Dear colleague,

When $N$ electrons occupy $N$ orthonormal orbitals singly, the mean energy of the levels with total spin $S$ is a linear function of $S(S+1)$, and the slope is minus the mean exchange integral. To show you why, I shall reduce the Hamiltonian to a sum of spin permutations, write its matrix in a basis of spin eigenfunctions, and take the trace of that matrix without constructing the basis. I shall then solve the case of three electrons and evaluate it for a model of the $t_{2g}^3$ shell of Cr$^{3+}$ in ruby.

\paragraph{Premises and conventions.}
The results hold under three premises. First, there are $N\ge2$ fixed orthonormal spatial orbitals $\phi_1,\dots,\phi_N$, real or complex, and the same orbitals serve for every spin state. Second, the Hamiltonian does not act on spin. It consists of a Hermitian one-electron operator $h$, which contains the kinetic energy and the fixed field of the nuclei and of any closed shells, and of the repulsion $v=e^2/(4\pi\varepsilon_0|\mathbf r_1-\mathbf r_2|)$ between electrons. Third, each of the $N$ orbitals holds one electron. I call the space of these states the open-shell space, and by energies I mean the eigenvalues of the Hamiltonian projected onto it.

Spins are measured in units of $\hbar$, and the labels $\sigma,\tau$ take the values $\alpha$ (up) and $\beta$ (down). The operator $a^\dagger_{p\sigma}$ creates an electron of spin $\sigma$ in $\phi_p$. Because the orbitals are orthonormal,
\begin{equation}
\{a_{p\sigma},a^\dagger_{q\tau}\}=\delta_{pq}\delta_{\sigma\tau},\qquad
\{a_{p\sigma},a_{q\tau}\}=\{a^\dagger_{p\sigma},a^\dagger_{q\tau}\}=0 .
\label{eq:anti}
\end{equation}
Within these orbitals the second-quantised Hamiltonian is
\begin{equation}
H=\sum_{pq}\sum_\sigma h_{pq}\,a^\dagger_{p\sigma}a_{q\sigma}
+\frac12\sum_{pqtu}\sum_{\sigma\tau}(pq|tu)\,a^\dagger_{p\sigma}a^\dagger_{t\tau}a_{u\tau}a_{q\sigma},
\label{eq:H}
\end{equation}
where $h_{pq}=\langle\phi_p|h|\phi_q\rangle$ and
\begin{equation}
(pq|tu)=\iint\phi_p^*(\mathbf r_1)\phi_q(\mathbf r_1)\,v\,\phi_t^*(\mathbf r_2)\phi_u(\mathbf r_2)\,d^3r_1\,d^3r_2 .
\end{equation}
For $i\ne j$ I define the Coulomb integral $J_{ij}=(ii|jj)$ and the exchange integral $K_{ij}=(ij|ji)$. Interchanging the integration variables shows that both are real and symmetric in $i$ and $j$.

\paragraph{The open-shell space as a space of spins.}
With the creation operators in a fixed order, the states
\begin{equation}
|\sigma_1\sigma_2\dots\sigma_N\rangle=a^\dagger_{1\sigma_1}a^\dagger_{2\sigma_2}\cdots a^\dagger_{N\sigma_N}|0\rangle
\label{eq:basis}
\end{equation}
are $2^N$ Slater determinants, orthonormal by \eqref{eq:anti}, and they span the open-shell space. Each is specified by a string of $N$ spin labels, so you may identify it with a product function of $N$ spins, the $i$th spin belonging to the orbital $\phi_i$.

This identification carries over to operators without extra signs. The pair $a^\dagger_{i\sigma}a_{i\tau}$ commutes with the creation operators of every other orbital, because passing one of them costs two sign changes. On reaching the $i$th place in \eqref{eq:basis} it replaces $\sigma_i$ by $\sigma$ if $\sigma_i=\tau$, and gives zero otherwise. It therefore acts as $|\sigma\rangle\langle\tau|$ on the $i$th spin. The spin operator $\mathbf s_i$ of the orbital $\phi_i$ is a linear combination of such pairs, so the total electron spin acts as the sum $\mathbf S=\sum_i\mathbf s_i$ of $N$ spins one half.

\paragraph{Projection of the Hamiltonian.}
Every term of \eqref{eq:H} changes the occupation numbers $n_i=\sum_\sigma a^\dagger_{i\sigma}a_{i\sigma}$ by definite amounts. A term that changes any of them leads out of the open-shell space and is removed by the projection. In the one-electron part this leaves the terms with $p=q$, and since each $n_i$ equals one, they add up to $\sum_i h_{ii}$.

In the two-electron part the orbitals $p,t$ that are filled must be the same as the orbitals $q,u$ that are emptied, which can happen in three ways. In the first, all four indices are equal. Such a term removes two electrons from one orbital and gives zero on our states. In the second, $p=q=i$ and $t=u=j$ with $i\ne j$. The coefficient is $J_{ij}$, and moving $a_{i\sigma}$ two places to the left gives
\begin{equation}
\sum_{\sigma\tau}a^\dagger_{i\sigma}a^\dagger_{j\tau}a_{j\tau}a_{i\sigma}=n_in_j=1 .
\end{equation}
In the third, $p=u=i$ and $q=t=j$ with $i\ne j$. The coefficient is $K_{ij}$, and a single interchange of the two middle operators groups the factors by orbital:
\begin{equation}
\sum_{\sigma\tau}a^\dagger_{i\sigma}a^\dagger_{j\tau}a_{i\tau}a_{j\sigma}
=-\sum_{\sigma\tau}\bigl(a^\dagger_{i\sigma}a_{i\tau}\bigr)\bigl(a^\dagger_{j\tau}a_{j\sigma}\bigr)=-P_{ij}.
\label{eq:swap}
\end{equation}
The first bracket turns spin $i$ from $\tau$ into $\sigma$, and the second turns spin $j$ from $\sigma$ into $\tau$. Summed over both labels, the product is thus the operator $P_{ij}$ that interchanges the spins $i$ and $j$. The minus sign comes from the anticommutation of the electron operators.

Each unordered pair of orbitals occurs twice in \eqref{eq:H}, which cancels the factor $1/2$. The projected Hamiltonian is therefore
\begin{equation}
H_{\mathrm{os}}=E_0-\sum_{i<j}K_{ij}P_{ij},\qquad
E_0=\sum_i h_{ii}+\sum_{i<j}J_{ij}.
\label{eq:Hos}
\end{equation}
The constant $E_0$ is common to all $2^N$ states, so all intervals between the levels are fixed by the exchange integrals.

\paragraph{The matrix in a basis of spin eigenfunctions.}
A permutation of the spins leaves their sum $\mathbf S$ unchanged. Every $P_{ij}$, and with it $H_{\mathrm{os}}$, therefore commutes with $\mathbf S^2$, $S_z$ and the ladder operators $S_\pm$. It follows that $H_{\mathrm{os}}$ has no elements between states that differ in the total spin $S$ or in its projection $M$.

To find the size of a block, count the strings with projection $M$: there are $\binom{N}{N/2-M}$ of them. Every multiplet with total spin at least $|M|$ supplies one state with this projection. Subtracting the count at $M=S+1$ from that at $M=S$ leaves the number of multiplets of spin $S$,
\begin{equation}
f=\binom{N}{N/2-S}-\binom{N}{N/2-S-1}.
\label{eq:f}
\end{equation}
Here $S$ runs in unit steps from $N/2$ down to $0$ or $1/2$, and a binomial coefficient with a negative lower entry is zero.

Choose any orthonormal spin eigenfunctions $\Theta_1,\dots,\Theta_f$ with the given $S$ and $M$. A permutation $G$ of the spins maps their span onto itself, so that
\begin{equation}
G\,\Theta_l=\sum_{k=1}^{f}\Theta_k\,U_{kl}(G),\qquad
U_{kl}(G)=\langle\Theta_k|G|\Theta_l\rangle .
\end{equation}
Applying two permutations in succession gives $U(GG')=U(G)U(G')$, so these matrices represent the permutation group. Taking matrix elements of \eqref{eq:Hos}, we obtain the open-shell energy matrix
\begin{equation}
H_{kl}=E_0\,\delta_{kl}-\sum_{i<j}K_{ij}\,U_{kl}(P_{ij}).
\label{eq:matrix}
\end{equation}
The sign belongs to my convention that $U$ represents permutations of spins. For two electrons, $U(P_{12})$ is $+1$ for the symmetric triplet and $-1$ for the antisymmetric singlet, which gives the energies $E_0-K_{12}$ and $E_0+K_{12}$.

The eigenvalues of \eqref{eq:matrix} do not depend on $M$, because the ladder operators commute with $H_{\mathrm{os}}$ and carry an eigenstate through its whole multiplet. Each of the $f$ eigenvalues thus stands for one multiplet of $2S+1$ states.

\paragraph{The trace.}
The sum of the eigenvalues of a matrix is its trace. The mean energy of the multiplets of spin $S$, each counted once, is consequently
\begin{equation}
\bar E(S)=\frac1f\sum_{k}H_{kk}=E_0-\frac1f\sum_{i<j}K_{ij}\operatorname{tr}U(P_{ij}).
\label{eq:trace}
\end{equation}
I evaluate the remaining traces in two steps, showing first that they are all equal and then finding their sum.

For the first step, take a permutation $G$ that carries the positions $1,2$ into $i,j$. Then $P_{ij}=GP_{12}G^{-1}$, and the cyclic property of the trace gives
\begin{equation}
\operatorname{tr}U(P_{ij})=\operatorname{tr}\bigl[U(G)U(P_{12})U(G)^{-1}\bigr]=\operatorname{tr}U(P_{12})\equiv\chi .
\label{eq:chi}
\end{equation}
This is a property of the spin functions, and it requires no spatial symmetry of the orbitals.

For the second step, note that $(\mathbf s_i+\mathbf s_j)^2=3/2+2\,\mathbf s_i\cdot\mathbf s_j$ equals $2$ on the triplet of the pair and $0$ on its singlet. The operator $1/2+2\,\mathbf s_i\cdot\mathbf s_j$ is therefore $+1$ on the triplet and $-1$ on the singlet. These are the values of $P_{ij}$, and the four states span the space of the pair, which proves Dirac's identity
\begin{equation}
P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j .
\end{equation}
Now sum over the $N(N-1)/2$ pairs, using $\mathbf S^2=\tfrac{3}{4}N+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$:
\begin{equation}
\sum_{i<j}P_{ij}=\frac{N(N-1)}4+\mathbf S^2-\frac{3}{4}N=\mathbf S^2+\frac{N(N-4)}4 .
\label{eq:sum}
\end{equation}
In a block of spin $S$ the right side is a multiple of the unit matrix. Taking its trace and using \eqref{eq:chi} on the left, we find
\begin{equation}
\frac{N(N-1)}2\,\chi=f\left[S(S+1)+\frac{N(N-4)}4\right].
\label{eq:char}
\end{equation}
Define the mean exchange integral by
\begin{equation}
K_{\mathrm{av}}=\frac{2}{N(N-1)}\sum_{i<j}K_{ij}.
\end{equation}
The sum in \eqref{eq:trace} is then $\chi K_{\mathrm{av}}N(N-1)/2$. When \eqref{eq:char} is inserted, the dimension $f$ cancels, and we arrive at the spin-averaged energy
\begin{equation}
\boxed{\;\bar E(S)=E_0-K_{\mathrm{av}}\left[S(S+1)+\frac{N(N-4)}4\right].\;}
\label{eq:mean}
\end{equation}

\paragraph{Intervals and the order of the levels.}
Subtracting \eqref{eq:mean} for neighbouring spins gives the interval rule
\begin{equation}
\bar E(S-1)-\bar E(S)=2S\,K_{\mathrm{av}}.
\label{eq:interval}
\end{equation}
You can therefore obtain $K_{\mathrm{av}}$ from the complete sets of open-shell levels of two neighbouring spins, without knowing $E_0$ or the individual exchange integrals. The role of the individual integrals appears when \eqref{eq:sum} is used to rewrite the energy matrix as
\begin{equation}
H_{kl}=\bar E(S)\,\delta_{kl}-\sum_{i<j}(K_{ij}-K_{\mathrm{av}})\,U_{kl}(P_{ij}).
\end{equation}
The last term has zero trace by \eqref{eq:chi}, so the deviations from $K_{\mathrm{av}}$ spread the levels about their mean without moving it. If all exchange integrals are equal, that term vanishes and all $f$ multiplets have the energy $\bar E(S)$.

The order of the means depends on the sign of $K_{\mathrm{av}}$. Introduce the overlap density $\rho_{ij}=\phi_j^*\phi_i$ and its Fourier transform $\tilde\rho_{ij}(\boldsymbol\kappa)=\int\rho_{ij}\exp(-\mathrm i\boldsymbol\kappa\cdot\mathbf r)\,d^3r$. The transform of the Coulomb repulsion is $e^2/(\varepsilon_0\kappa^2)$, and the convolution theorem gives
\begin{equation}
K_{ij}=\iint\rho_{ij}^*(\mathbf r_1)\,v\,\rho_{ij}(\mathbf r_2)\,d^3r_1\,d^3r_2
=\int\frac{d^3\kappa}{(2\pi)^3}\,\frac{e^2}{\varepsilon_0\kappa^2}\,|\tilde\rho_{ij}|^2\ge0 .
\end{equation}
The integral is positive unless the overlap density vanishes almost everywhere. If at least one pair of orbitals has a nonzero overlap density, then $K_{\mathrm{av}}>0$, and by \eqref{eq:interval} the mean energy falls with every step in $S$. It is lowest at the maximal spin $S=N/2$. There \eqref{eq:f} gives $f=1$ and the bracket in \eqref{eq:mean} equals $N(N-1)/2$, so this single multiplet has the energy
\begin{equation}
E_{\mathrm{hs}}=E_0-\sum_{i<j}K_{ij}.
\end{equation}

No individual level lies below this high-spin multiplet. To see this, subtract its energy from \eqref{eq:Hos}:
\begin{equation}
H_{\mathrm{os}}-E_{\mathrm{hs}}=\sum_{i<j}K_{ij}\,(1-P_{ij}).
\end{equation}
Each $1-P_{ij}$ has the eigenvalues $0$ and $2$, so the expectation value of the right side is nonnegative in every state. If all $K_{ij}$ are positive, a zero expectation value requires $P_{ij}=1$ for every pair, and \eqref{eq:sum} then forces $S=N/2$. In that case every level of lower spin lies strictly above $E_{\mathrm{hs}}$, which is Hund's rule of maximal spin within our premises.

\paragraph{Three electrons.}
For $N=3$, equation \eqref{eq:f} gives one quartet and two doublets, which account for all eight states. The bracket in \eqref{eq:mean} is $3$ for the quartet and $0$ for the doublets, so
\begin{equation}
\bar E(3/2)=E_0-3K_{\mathrm{av}},\qquad \bar E(1/2)=E_0 .
\label{eq:three}
\end{equation}
To resolve the two doublets, take at $M=1/2$ the orthonormal functions
\begin{equation}
\Theta_1=\frac{|\alpha\beta\alpha\rangle-|\beta\alpha\alpha\rangle}{\sqrt2},\qquad
\Theta_2=\frac{2|\alpha\alpha\beta\rangle-|\alpha\beta\alpha\rangle-|\beta\alpha\alpha\rangle}{\sqrt6}.
\end{equation}
Both are annihilated by $S_+$, since their coefficients sum to zero, and hence both have $S=1/2$. Interchanging the labels and taking scalar products gives
\begin{equation}
\begin{gathered}
U(P_{12})=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\qquad
U(P_{13})=\frac12\begin{pmatrix}1&-\sqrt3\\-\sqrt3&-1\end{pmatrix},\\
U(P_{23})=\frac12\begin{pmatrix}1&\sqrt3\\\sqrt3&-1\end{pmatrix}.
\end{gathered}
\label{eq:U}
\end{equation}
Each matrix has zero trace and their sum is zero, as \eqref{eq:char} and \eqref{eq:sum} require. The energy matrix \eqref{eq:matrix} becomes
\begin{equation}
(H_{kl})=\begin{pmatrix}
E_0+K_{12}-\frac12(K_{13}+K_{23})&\frac{\sqrt3}2(K_{13}-K_{23})\\
\frac{\sqrt3}2(K_{13}-K_{23})&E_0-K_{12}+\frac12(K_{13}+K_{23})
\end{pmatrix}.
\end{equation}
Its traceless part squares to $\Delta^2$ times the unit matrix, where $\Delta^2$ is the sum of the squares of one diagonal and one off-diagonal entry of that part. Expanding the squares gives the doublet energies
\begin{equation}
E_\pm=E_0\pm\Delta,\qquad
\Delta^2=\tfrac12\bigl[(K_{12}-K_{13})^2+(K_{12}-K_{23})^2+(K_{13}-K_{23})^2\bigr].
\label{eq:doublets}
\end{equation}
Their mean is $E_0$ for any exchange integrals, in agreement with \eqref{eq:three}.

\paragraph{A model of the $t_{2g}^3$ shell.}
As a model of Cr$^{3+}$ in ruby I assume three electrons in an operator $h$ of octahedral symmetry about the axes $x,y,z$, confined to the $t_{2g}$ orbitals
\begin{equation}
(\phi_1,\phi_2,\phi_3)=\sqrt{\frac{15}{4\pi}}\,R(r)\,(\hat y\hat z,\ \hat z\hat x,\ \hat x\hat y).
\end{equation}
Here $\hat x=x/r$, and likewise for $y$ and $z$, and $R$ is a common real radial function with $\int R^2r^2\,dr=1$.

The shell has $\binom{6}{3}=20$ states: our eight, and twelve with one doubly occupied orbital. A spatial rotation by $\pi$ about a coordinate axis preserves one orbital and reverses the signs of the other two. Our eight states are therefore unchanged by all three such rotations. Each of the other twelve transforms like its singly occupied orbital and changes sign under two of them. Since $H$ commutes with these rotations, it does not connect the two sets. The open-shell energies are thus also eigenvalues of $H$ in the whole $t_{2g}^3$ shell, and the doublet mean in \eqref{eq:three} refers to the two doublets among our eight states.

The representations of the octahedral rotation group that are unchanged by these three rotations are $A_1$, $A_2$ and $E$, with characters $1$, $1$ and $-1$ for a threefold rotation. That rotation permutes the orbitals cyclically, and restoring their order in \eqref{eq:basis} permutes the spins cyclically with no change of sign. On the doublets its trace is $\operatorname{tr}[U(P_{12})U(P_{23})]=-1$, so they form the term $^2E$. A fourfold rotation about $z$ sends $(\phi_1,\phi_2,\phi_3)$ to $(-\phi_2,\phi_1,-\phi_3)$ and reverses the sign of $|\alpha\alpha\alpha\rangle$, so the quartet is $^4A_2$.

The threefold rotation also makes the three exchange integrals equal to a common value $K$. To calculate it, write $\rho_{12}=R^2w$ and split the angular factor as
\begin{equation}
w=\frac{15}{4\pi}\hat x\hat y\hat z^2=w_2+w_4,\qquad
w_2=\frac{15}{4\pi}\,\frac{\hat x\hat y}{7},\qquad
w_4=\frac{15}{4\pi}\,\frac{\hat x\hat y}{7}\,(7\hat z^2-1).
\end{equation}
The polynomials $xy$ and $xy(7z^2-r^2)$ satisfy Laplace's equation, so $w_2$ and $w_4$ are spherical harmonics of degrees $2$ and $4$. The multipole expansion of $v$ and the orthogonality of spherical harmonics then give
\begin{equation}
\begin{gathered}
K=\sum_{\lambda=2,4}F^{(\lambda)}\,\frac{4\pi}{2\lambda+1}\int w_\lambda^2\,d\Omega,\\
F^{(\lambda)}=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{r_<^\lambda}{r_>^{\lambda+1}}R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1\,dr_2 ,
\end{gathered}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of the two radii in the Slater integral $F^{(\lambda)}$. The averages of $\hat x^2\hat y^2$ and $\hat x^2\hat y^2\hat z^4$ over the sphere are $1/15$ and $1/315$. Hence $4\pi\int w_2^2\,d\Omega=15/49$ and $4\pi\int w^2\,d\Omega=5/7$, and orthogonality leaves the difference $20/49$ for $w_4$. Dividing the two contributions by $5$ and $9$ and using \eqref{eq:three}, we obtain
\begin{equation}
K=\frac{3}{49}F^{(2)}+\frac{20}{441}F^{(4)},\qquad
E({}^2E)-E({}^4A_2)=3K .
\label{eq:gap}
\end{equation}

\paragraph{Numerical illustration.}
I take the assumed parameters $F^{(2)}=7$ eV and $F^{(4)}=4$ eV, so the numbers that follow belong to the model and are not data on ruby. Equation \eqref{eq:gap} gives $K=0.610$ eV. The two doublets coincide and lie 1.830 eV above the quartet, which is the energy of a photon of vacuum wavelength 678 nm.

To separate the mean from the spread, now make the integrals in the energy matrix unequal at fixed $K_{\mathrm{av}}$, setting $K_{12}=K+d$, $K_{13}=K$ and $K_{23}=K-d$ with an assumed $d=0.05$ eV. Equation \eqref{eq:doublets} gives $\Delta=d\sqrt{3}=0.087$ eV, and the doublets move to 1.743 eV and 1.917 eV above the quartet. Their mean stays at 1.830 eV, and one third of this interval gives you back $K_{\mathrm{av}}=0.610$ eV, as \eqref{eq:interval} requires for $S=3/2$.

The two doublets move apart linearly while their mean stays in place, as you see in the figure, where I plot their energies above the quartet, $3K_{\mathrm{av}}\pm d\sqrt3$, against $d$ at fixed $K_{\mathrm{av}}=0.610$ eV. The vertical line marks the value $d=0.05$ eV used above. Throughout the range shown $d<K$, so all three exchange integrals are positive and even the lower doublet stays above the quartet, in agreement with Hund's rule.

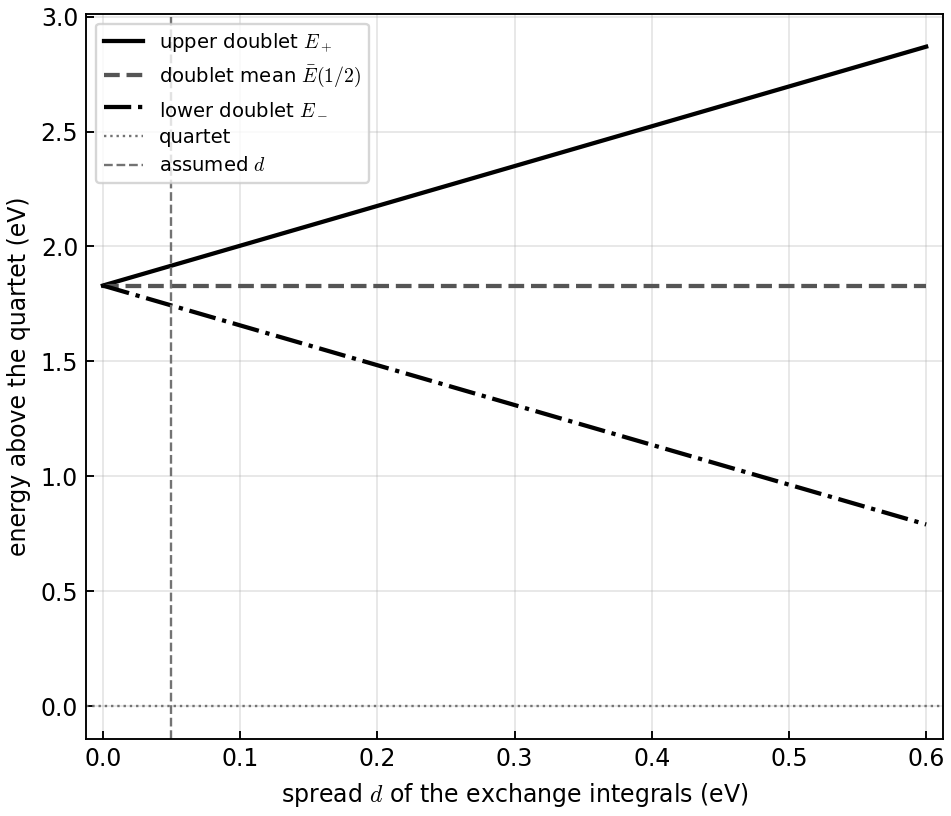

With best regards